Dear colleague,

Take an inhibited vertical string with an assumed coupling ratio r = 0.9. Its boosted region has m = 64 cells, the program cell included. After precharge, the program word line rises by ΔVpgm = 18 V and the others by ΔVpass = 8 V. Isolating the program cell's channel before this rise lifts it above the value it would share with the whole region. How does that gain G respond when one condition changes?

The model is linear. Every cell has the same capacitance Cg from gate to channel and Cs from channel to a fixed potential, so r = Cg/(Cg + Cs). All channels start at the same precharge V₀ and then float without leakage. In the local case the program channel exchanges no charge with its neighbours.

Charge conservation makes a floating channel rise by r times the mean step of the gates above it:

isolated: V₀ + r ΔVpgm
common: V₀ + r [ΔVpgm + (m − 1) ΔVpass]/m

The difference is

G = r (ΔVpgm − ΔVpass)(1 − 1/m),

which is 8.86 V here. Each change below starts again from this case.

1. The region shrinks to 16 cells.
Reasoning: The isolated channel does not notice. In the common channel the large program step now weighs more in the mean, so the common value rises and G falls.
Calculation: G falls by r (ΔVpgm − ΔVpass)(1/m′ − 1/m), with m′ the new cell count. This is 0.422 V.

The isolated channel's rise stays level while the common one falls as the region grows, steeply at first and then hardly at all, so the gap G between them is already close to its limit at both marked sizes. Both rises above V₀ are plotted against the cell count m, with r = 0.9, ΔVpgm = 18 V and ΔVpass = 8 V held fixed.

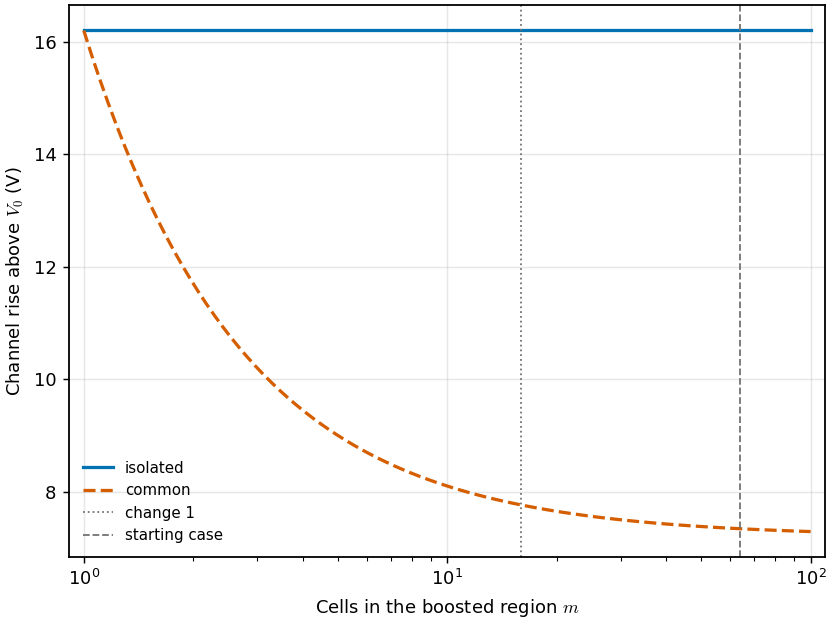

2. ΔVpass grows by 1 V.
Reasoning: Again the isolated channel stays where it was, while the common one is pulled up by m − 1 gates. G falls, although the program cell's channel has lost nothing.
Calculation: G falls by r (1 − 1/m) times the added step, or 0.886 V. An equal addition to ΔVpgm raises G by the same amount, so adding it to both steps leaves G unchanged.

3. The coupling ratio drops to an assumed 0.8.
Reasoning: Both channels rise less. The isolated one follows the full program step and the common one a smaller mean step, so the isolated one loses more. G falls.
Calculation: G is proportional to r, and the loss is (r − r′)(ΔVpgm − ΔVpass)(1 − 1/m), with r′ the new ratio. This is 0.984 V.

4. The program cell's channel starts δ = 0.5 V below V₀, the other channels at V₀.
Reasoning: Alone, the channel carries the whole deficit. Joined to the others, it shares the deficit among m equal capacitances. G falls.
Calculation: The isolated value drops by δ and the common value by δ/m, so G falls by δ (1 − 1/m), or 0.492 V. The ratio r is absent because the deficit is already in the channel and does not pass through the gate capacitance.

Compare changes 2 and 4 volt for volt: a precharge deficit costs 1/r times as much gain as a higher pass step. But only the deficit lowers the isolated channel itself. To tell the two apart, follow the isolated potential as well as the difference G.